\section*{Pressure response of a pumped chamber to a flow step}

A single-wafer tungsten chamber of volume $V=$ 10000~cm$^3$ is steady at $P_0=$ 40~Torr. At $t=0$ its molar gas flow is stepped to 1.5 times the old value. How do the final pressure and the settling time respond when one condition of this run is changed?

\subsection*{The tool}

The gas is ideal and well mixed, with one temperature $T$ that is constant during a run. No reaction or adsorption changes the amount of gas. The throughput is $Q=\dot n RT$, with $\dot n$ the molar inflow and $T$ the chamber temperature. The effective pumping speed $S$ is the volume of chamber gas removed per unit time; it is constant after the step. The balance of moles is
\begin{equation}
\frac{d}{dt}\frac{PV}{RT}=\frac{Q}{RT}-\frac{SP}{RT}
\quad\Longrightarrow\quad
V\frac{dP}{dt}=Q-SP .
\end{equation}

\textbf{Pause.} At which pressure does the change stop, and how does the distance from it shrink?

Setting $dP/dt=0$ gives $P_\infty=Q/S$. The deviation $y=P-P_\infty$ obeys $dy/dt=-(S/V)\,y$, so it decays exponentially:
\begin{equation}
P(t)=\frac{Q}{S}+\left(P_0-\frac{Q}{S}\right)e^{-t/\tau},
\qquad \tau=\frac{V}{S}.
\end{equation}
In the final steady state, the amount of gas divided by the molar flow is the mean residence time:
\begin{equation}
\frac{P_\infty V/(RT)}{Q/(RT)}=\frac{P_\infty V}{Q}=\frac{V}{S}=\tau .
\end{equation}

Let the settling time $t_s$ be the time until $P$ is within $\delta=$ 1~Torr of $P_\infty$. Setting $|P-P_\infty|=\delta$ gives, for $|P_0-P_\infty|\ge\delta$,
\begin{equation}
t_s=\tau\ln\frac{|P_0-P_\infty|}{\delta}.
\end{equation}

\subsection*{Reference run}

Take an assumed pumping speed $S=$ 2000~cm$^3$/s. Then $\tau=$ 5~s. The old steady state had $Q_0=SP_0$, so the new pressure is 1.5 times $P_0$, that is $P_\infty=$ 60~Torr, and $t_s=$ 15.0~s. Each change below starts afresh from this run.

\subsection*{Change 1: a larger chamber}

The volume becomes 15000~cm$^3$, with $P_0$, $S$ and both throughputs kept.

\textbf{Predict:} does the final pressure move? Does the settling time?

\emph{Reasoning.} The final pressure balances inflow against pumping, and neither contains $V$. At each pressure the net inflow is the same as before, but it must fill more volume, so the pressure climbs more slowly. Both times grow in proportion to $V$, here by the factor 1.50.

\emph{Calculation.} $P_\infty=$ 60~Torr as before, $\tau=$ 7.50~s and $t_s=$ 22.5~s.

\subsection*{Change 2: a larger flow step}

The flow is now stepped to 2 times its old value, which doubles the pressure step.

\textbf{Predict:} does twice the step take twice as long?

\emph{Reasoning.} No. The initial rate of rise, $(Q-Q_0)/V$, doubles too, and $\tau$ contains no flow. After any given time the same fraction of the step remains, but that remainder is twice as large in Torr. The pressure needs the extra time $\tau\ln 2$ to halve it.

\emph{Calculation.} $P_\infty=$ 80~Torr and $t_s=$ 18.4~s, longer by 3.47~s.

\subsection*{Change 3: the valve opens with the step}

The flow again rises by the factor 1.5, but at the same instant $S$ rises by the factor 2.

\textbf{Predict:} does the pressure rise or fall?

\emph{Reasoning.} At $P_0$ the removal rate has grown by more than the inflow, so the pressure falls although more gas enters. The time constant halves. The distance to $P_\infty$ is also smaller than in the reference run, so $t_s$ drops to less than half.

\emph{Calculation.} $P_\infty=$ 30~Torr, $\tau=$ 2.50~s and $t_s=$ 5.76~s.

\subsection*{Change 4: hotter gas at the same starting pressure}

The gas temperature, assumed to be 400~K in the reference run, is 480~K throughout. The molar flows before and after the step are kept. The valve is reset beforehand so that the run again starts steadily at 40~Torr.

\textbf{Predict:} is the response faster or slower?

\emph{Reasoning.} At equal pressure and volume, hotter gas contains fewer moles. The same molar flow replaces them sooner, so the residence time, and with it $\tau$, falls as $1/T$. In the formula, $Q$ and the reset $S$ both grow as $T$, which leaves $P_\infty=Q/S$ unchanged.

\emph{Calculation.} $S=$ 2400~cm$^3$/s, $\tau=$ 4.17~s and $t_s=$ 12.5~s.

\subsection*{Check your predictions}

\begin{center}
\begin{tabular}{lccc}
Run & $P_\infty$ (Torr) & $\tau$ (s) & $t_s$ (s)\\ \hline
Reference & 60 & 5 & 15.0\\
1: larger volume & 60 & 7.50 & 22.5\\
2: larger flow step & 80 & 5 & 18.4\\
3: valve opens & 30 & 2.50 & 5.76\\
4: hotter gas & 60 & 4.17 & 12.5
\end{tabular}
\end{center}

When does each run settle to within $\delta$ of its own final pressure? The distance $|P-P_\infty|$ is plotted on a logarithmic scale for the five runs in the table, all starting at $P_0=$ 40~Torr, and each line meets $\delta=$ 1~Torr at its $t_s$. The larger flow step gives a line parallel to the reference, because $\tau$ is the same, while the larger volume gives the flattest line and the opened valve the steepest.

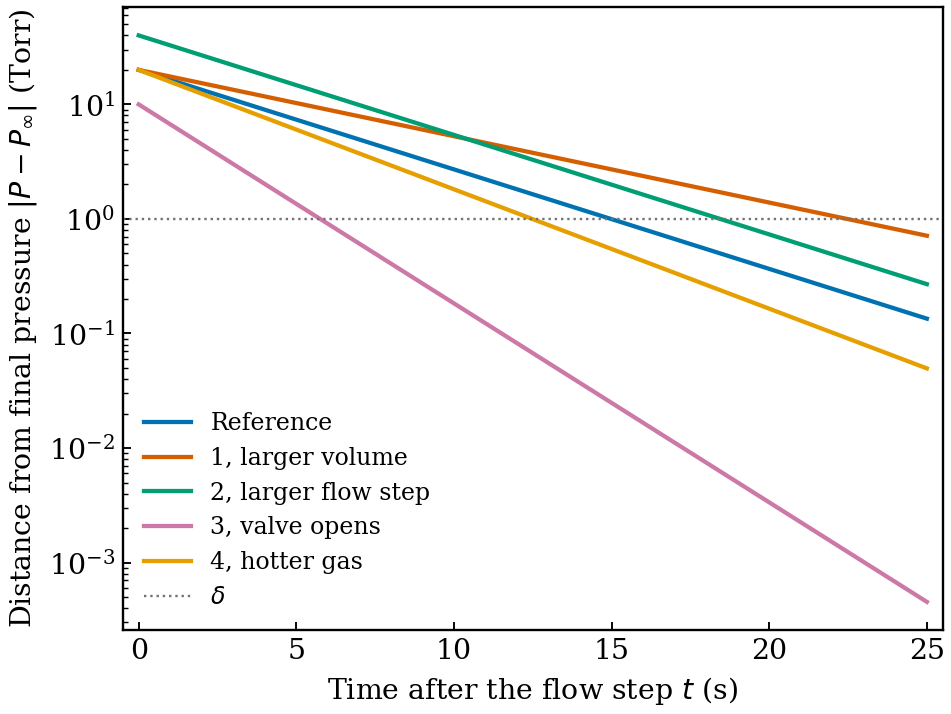

